# Stibine in coated plug-flow tubes: wall reactivity, gas-phase constant and diffusivity from decay data

## 1. Problem

Stibine, SbH₃, dilute in a carrier gas, flows at velocity $u$ through three antimony-coated glass tubes of radius $a$. Temperature, pressure and coating are the same in all three. The cross-section mean $\bar c$ of the stibine concentration is read at distances $z_{\rm I}$ = 40 cm and $z_{\rm II}$ = 60 cm from the inlet, and the ratio $\rho=\bar c(z_{\rm II})/\bar c(z_{\rm I})$ is recorded.

The values are made for the exercise and rounded as data are. Whatever is inferred from them belongs to the model of Section 2, not to real stibine.

| Tube $i$ | $a_i$ (mm) | $u_i$ (cm/s) | $\rho_i$ |
|---|---|---|---|
| 1 | 2.00 | 400 | 0.177 |
| 2 | 8.00 | 80 | 0.210 |
| 3 | 32.00 | 16 | 0.234 |

Each $\rho_i$ has a relative standard error of 1.0 %, and each radius a standard error of 0.01 mm. These six errors are independent. Velocities and positions carry no random error.

**Find** the gas-phase rate constant $k_g$, the wall reactivity $k_s$ and the diffusivity $D$, with their standard errors and correlations.

## 2. Model

Premises:

- The state is steady, isothermal and axially symmetric, with constant $D>0$.
- The axial velocity $u$ is uniform across and along each tube (plug flow).
- Stibine diffuses radially; there is no axial diffusion.
- Decomposition is irreversible and first order. The loss is $k_gc$ per unit volume in the gas and $k_sc(a)$ per unit area at the wall, so $k_s>0$ is a velocity.
- The deposit changes neither $k_s$ nor $a$.
- The inlet concentration $c_0$ is uniform.

With the residence time $t=z/u$, the balance for $c(r,t)$ and the wall condition are

$$\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)-k_gc,\qquad -D\left.\frac{\partial c}{\partial r}\right|_{r=a}=k_sc(a,t), \tag{1}$$

with $c$ finite on the axis. Convention: a decay constant $k$ is per unit residence time. The decay per unit length is $k/u$.

## 3. Far-downstream decay constant

**Modes.** Try $c=J_0(\mu r/a)\,e^{-\kappa t}$, where $J_n$ is the Bessel function of the first kind. Bessel's equation gives $\kappa=k_g+D\mu^2/a^2$. Since $J_0'=-J_1$, the wall condition becomes

$$\mu J_1(\mu)=B\,J_0(\mu),\qquad B=\frac{k_sa}{D}. \tag{2}$$

The Biot number $B$ compares wall reaction with radial diffusion. Read (2) as $B=\mu J_1/J_0$ and use $(\mu J_1)'=\mu J_0$:

$$\frac{dB}{d\mu}=\mu\,\frac{J_0^2+J_1^2}{J_0^2}=\frac{\mu^2+B^2}{\mu}>0. \tag{3}$$

So $B$ rises monotonically from 0 to $\infty$ as $\mu$ runs from 0 to the first zero of $J_0$, $j_{0,1}$ = 2.405. This interval holds one root, $q\equiv\mu_1$. The next root, $\mu_2$, lies between the first zero of $J_1$ and the second zero of $J_0$.

**Weights.** By Sturm–Liouville theory the modes are complete and orthogonal with weight $x=r/a$. The integrals needed are

$$\int_0^1J_0(\mu x)\,x\,dx=\frac{J_1(\mu)}{\mu},\qquad \int_0^1J_0^2(\mu x)\,x\,dx=\frac{J_0^2(\mu)+J_1^2(\mu)}{2}. \tag{4}$$

Expand the uniform inlet profile, average over the section, and eliminate $J_1/J_0$ with (2):

$$\frac{\bar c}{c_0}=\sum_{n\ge1}W_ne^{-\kappa_nt},\qquad W_n=\frac{4B^2}{\mu_n^2(\mu_n^2+B^2)}. \tag{5}$$

The weights are positive, and setting $t=0$ shows that they sum to 1. Far downstream the smallest $\kappa_n$ dominates. The decay constant is therefore

$$\boxed{k=k_g+w,\qquad w=\frac{Dq^2}{a^2},\qquad qJ_1(q)=\frac{k_sa}{D}J_0(q)} \tag{6}$$

with $q$ the first positive root. Call $w$ the wall term.

**Slow wall, $B\to0$.** The Bessel series give $B=q^2/2+q^4/16+q^6/96+\dots$ Reversion gives $q^2=2B-B^2/2+B^3/12+O(B^4)$, hence

$$w=\frac{2k_s}{a}-\frac{k_s^2}{2D}+\frac{k_s^3a}{12D^2}-\dots \tag{7}$$

The leading term is $k_s$ times the surface-to-volume ratio and contains no $D$. The second term is independent of $a$, so a change of radius does not separate it from $k_g$.

**Fast wall, $B\to\infty$.** Here $q\to j_{0,1}$, and $w$ tends to 5.78 $D/a^2$. This limit contains no $k_s$.

## 4. Sensitivity of the wall term

From (3),

$$s\equiv\frac{d\ln q^2}{d\ln B}=\frac{2B}{q^2+B^2}. \tag{8}$$

To bound $s$, put $\phi=J_0(qx)$, multiply $(x\phi')'=-q^2x\phi$ by $\phi$, and integrate by parts with $\phi'(1)=-B\phi(1)$:

$$q^2\int_0^1\phi^2x\,dx=\int_0^1\phi'^2x\,dx+B\phi^2(1).$$

By (2) and (4), the last term divided by the left side equals $s$. Both terms on the right are positive, so $0<s<1$. For a slow wall $s\to1$; for a fast wall $s\simeq2/B\to0$.

Now differentiate $w=Dq^2/a^2$, using $d\ln B=d\ln k_s+d\ln a-d\ln D$:

$$dw=P\,d\ln k_s+Q\,d\ln D-(P+2Q)\,d\ln a,\qquad P=sw,\quad Q=(1-s)w. \tag{9}$$

The wall term thus splits into a part $P$ that responds to the surface reaction and a part $Q$ that responds to diffusion.

## 5. Inversion

**Step 1: decay constants.** Keep the first mode of (5); Section 8 bounds the rest. Then

$$k_i=-\frac{\ln\rho_i}{\Delta t_i},\qquad \Delta t_i=\frac{z_{\rm II}-z_{\rm I}}{u_i}. \tag{10}$$

This gives $k_1$ = 34.63 s⁻¹, $k_2$ = 6.243 s⁻¹ and $k_3$ = 1.162 s⁻¹.

**Step 2: reduce to one unknown.** Write

$$w=\Lambda\,g(B),\qquad \Lambda=\frac{k_s^2}{D},\qquad g(B)=\frac{q^2}{B^2}.$$

The scale $\Lambda$ is common to the three tubes. Differences of the $k_i$ remove $k_g$, and their ratio removes $\Lambda$. The radii stand as 1 : 4 : 16, so $B_1=B_2/4$ and $B_3=4B_2$, and

$$R\equiv\frac{k_1-k_2}{k_2-k_3}=\frac{g(B_2/4)-g(B_2)}{g(B_2)-g(4B_2)}. \tag{11}$$

For slow walls $g=2/B-1/2+B/12-\dots$, which gives $R=4+5B_2^2/8+O(B_2^3)$. For fast walls $g\propto B^{-2}$, which gives $R\to16$.

Abbreviate differences between tubes as $X_{12}=X_1-X_2$ and $X_{23}=X_2-X_3$. By (8), $dg/d\ln B=-(2-s)g$, so the logarithmic slope of (11) is

$$\eta\equiv\frac{d\ln R}{d\ln B_2}=\frac{Q_{23}}{w_{23}}-\frac{Q_{12}}{w_{12}}. \tag{12}$$

The scale $\Lambda$ cancels here too. Solving (2) numerically gives the following values, with $q^2$ and $s$ taken at $B_2$.

| $B_2$ | $q^2$ | $s$ | $R$ | $\eta$ |
|---|---|---|---|---|
| 1/4 | 0.470 | 0.939 | 4.04 | 0.017 |
| 1 | 1.58 | 0.776 | 4.40 | 0.14 |
| 4 | 3.64 | 0.407 | 6.50 | 0.40 |
| 16 | 5.11 | 0.123 | 11.2 | 0.31 |
| 64 | 5.61 | 0.0312 | 14.5 | 0.096 |

**Step 3: solve.** The data give $R_{\rm obs}$ = 5.588, so a root lies between $B_2=1$ and $B_2=4$. Newton's iteration

$$\ln B_2\leftarrow\ln B_2+\frac{\ln(R_{\rm obs}/R)}{\eta}$$

started at $B_2$ = 2.7 converges to $B_2$ = 2.68, where $\eta$ = 0.343.

**Step 4: restore the parameters.** With $g_i=g(B_i)$ and $D/k_s=a_2/B_2$,

$$\Lambda=\frac{k_1-k_2}{g_1-g_2},\qquad k_s=\Lambda\frac{a_2}{B_2},\qquad D=\Lambda\left(\frac{a_2}{B_2}\right)^2,\qquad k_g=k_2-\Lambda g_2. \tag{13}$$

The values are $\Lambda$ = 13.4 s⁻¹, $k_s$ = 4.00 cm/s, $D$ = 1.20 cm²/s and $k_g$ = 0.600 s⁻¹. Tube by tube:

| Tube | $B$ | $w$ (s⁻¹) | $s$ | $P$ (s⁻¹) | $Q$ (s⁻¹) | $k_g/k$ (%) |
|---|---|---|---|---|---|---|
| 1 | 0.669 | 34.0 | 0.844 | 28.7 | 5.31 | 1.7 |
| 2 | 2.68 | 5.64 | 0.526 | 2.97 | 2.68 | 9.6 |
| 3 | 10.7 | 0.562 | 0.179 | 0.101 | 0.461 | 52 |

In $k=k_g+P+Q$, the largest part is $P$ in the narrow tube and $k_g$ in the wide tube. In the middle tube $P$ and $Q$ are comparable.

**Comparison with the slow-wall limit.** The line $k=k_g+2k_s/a$ requires $R=4$, which the data do not give. Forced through tubes 1 and 2, it yields $k_s$ = 3.79 cm/s and $k_g$ = −3.22 s⁻¹. A negative $k_g$ contradicts irreversible loss, so these data need the radial-diffusion form (6).

The plot below shows the decay constant (6) against the radius, with the three $k_i$ and the slow-wall and fast-wall limits, all curves for the inferred $k_s$ = 4.00 cm/s, $D$ = 1.20 cm²/s and $k_g$ = 0.600 s⁻¹. The full curve approaches the slow-wall limit in narrow tubes and the fast-wall limit in wide ones, where it levels off towards $k_g$. Both limits lie above it and cross near the radius of tube 2, so the three tubes span the change from control by the surface reaction to control by diffusion.

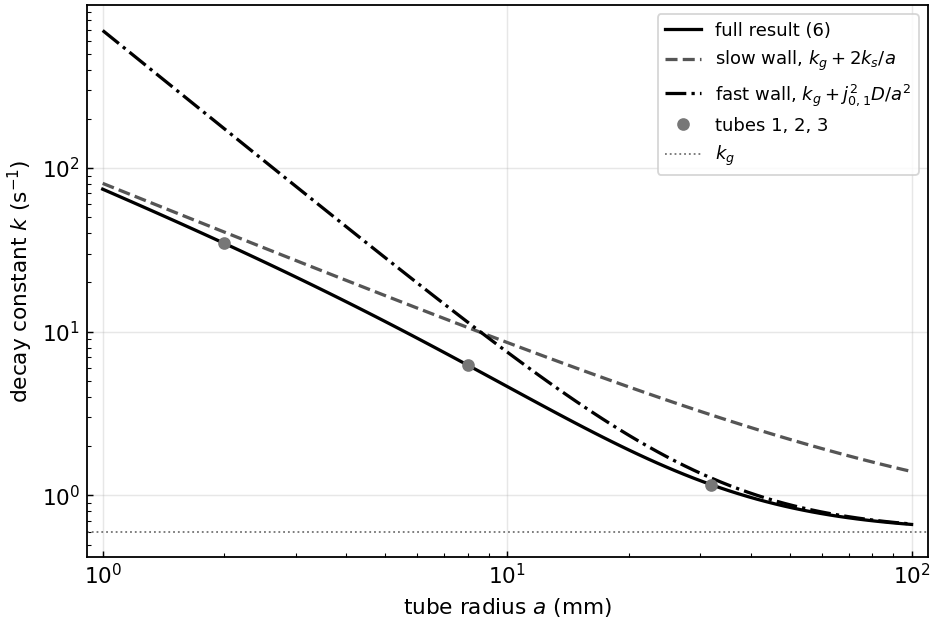

## 6. Propagation of random errors

Let $\delta$ denote the value used or inferred minus the true value, and work to first order. Equation (10) gives $\delta k_i=-\delta\ln\rho_i/\Delta t_i$. Insert (9) into (6) and collect the data errors on the right:

$$\delta k_g+P_i\,\delta\ln k_s+Q_i\,\delta\ln D=b_i,\qquad b_i=-\frac{\delta\ln\rho_i}{\Delta t_i}+(P_i+2Q_i)\frac{\delta a_i}{a_i}. \tag{14}$$

A radius error acts as an equivalent error in $k_i$. The $b_i$ are independent, with variances

$$\sigma_i^2=\left(\frac{\sigma_{\ln\rho}}{\Delta t_i}\right)^2+\left[(P_i+2Q_i)\frac{\sigma_a}{a_i}\right]^2. \tag{15}$$

Subtracting neighbouring equations (14) removes $\delta k_g$. Cramer's rule then gives

$$\delta\ln k_s=\frac{Q_{23}b_{12}-Q_{12}b_{23}}{\Delta},\qquad \delta\ln D=\frac{P_{12}b_{23}-P_{23}b_{12}}{\Delta}, \tag{16}$$

and the equation of tube 3 gives

$$\delta k_g=b_3-P_3\,\delta\ln k_s-Q_3\,\delta\ln D. \tag{17}$$

With $P=w-Q$, $w_{12}=k_{12}$, $w_{23}=k_{23}$ and (12), the determinant is

$$\Delta=P_{12}Q_{23}-P_{23}Q_{12}=\eta\,k_{12}k_{23}. \tag{18}$$

Here $\Delta$ = 49.5 s⁻². It is not zero, so the solution of Section 5 is locally unique by the inverse function theorem.

Let $e_{X,i}$ be the shift of a quantity $X$ when $b_i=+\sigma_i$ and the other two $b$ vanish. Independence gives

$$\sigma_X^2=\sum_ie_{X,i}^2,\qquad {\rm corr}(X,Y)=\frac{\sum_ie_{X,i}\,e_{Y,i}}{\sigma_X\sigma_Y}. \tag{19}$$

| Source | $\sigma_i$ (s⁻¹) | Shift of $k_s$ (%) | Shift of $D$ (%) | Shift of $k_g$ (s⁻¹) |
|---|---|---|---|---|
| Tube 1 | 0.28 | 1.26 | -1.63 | 0.0062 |
| Tube 2 | 0.041 | -0.41 | 2.39 | -0.0106 |
| Tube 3 | 0.0080 | 0.04 | -0.42 | 0.0099 |
| Quadrature sum | | 1.32 | 2.92 | 0.0158 |

Tube 1 contributes most to the error of $k_s$, and tube 2 most to that of $D$. The correlation coefficients are -0.79 for $(k_s,D)$, -0.86 for $(k_g,D)$ and 0.60 for $(k_g,k_s)$.

**Conditioning.** The difference of the two equations (16) is

$$\delta\ln\frac{k_s}{D}=\frac1\eta\left(\frac{b_{12}}{k_{12}}-\frac{b_{23}}{k_{23}}\right). \tag{20}$$

The bracket is the equivalent relative error of $R$, with standard deviation 1.4 %. The factor $1/\eta$ raises it to 4.0 % in $k_s/D$.

For slow walls $\eta\simeq5B_2^2/16\to0$. For fast walls $Q\to w$, both quotients in (12) tend to 1, and again $\eta\to0$. The amplification $1/\eta$ thus diverges when all three tubes approach the slow-wall limit or all three approach the fast-wall limit.

## 7. Common calibration errors

These follow from (11) and (13) without linearisation.

- **All velocities too high by a factor $f$.** Every $k_i$ is multiplied by $f$, while $R$ and $B_2$ are unchanged. So $k_g$, $k_s$ and $D$ all come out too high by $f$.
- **All radii too large by a factor $f$.** The $k_i$, $R$, $B_2$ and $\Lambda$ are unchanged. So $k_s$ is multiplied by $f$ and $D$ by $f^2$, and $k_g$ is unaffected.

In either case the wrong parameters reproduce the three ratios, so the fit cannot reveal the error.

## 8. Check of the single-mode step

Write (5) as $\bar c=c_0W_1e^{-kt}[1+\varepsilon(t)]$. The higher modes have positive weights that sum to $1-W_1$, and each decays at least as fast as the second. Hence $\varepsilon$ decreases with $t$ and

$$0<\varepsilon(t)\le\frac{1-W_1}{W_1}\exp\left[-\frac{D(\mu_2^2-q^2)\,t}{a^2}\right]. \tag{21}$$

The measured $-\ln\rho$ exceeds $k\,\Delta t$ by $\ln[(1+\varepsilon_{\rm I})/(1+\varepsilon_{\rm II})]$, where the subscripts mark the two stations. This excess lies between 0 and $\varepsilon_{\rm I}$.

With the inferred parameters, the bound (21) at the first station is largest in tube 3. There $W_1$ = 0.798 and $\mu_2$ = 5.06, so $\varepsilon_{\rm I}$ is at most 5.8 × 10⁻⁴. This is less than a tenth of the standard error of $\ln\rho$, so Step 1 is consistent with its result.

## 9. Result

Under the premises of Section 2, with standard errors to first order, the model parameters are

- $k_s$ = (4.00 ± 0.05) cm/s,
- $D$ = (1.197 ± 0.035) cm²/s,
- $k_g$ = (0.600 ± 0.016) s⁻¹.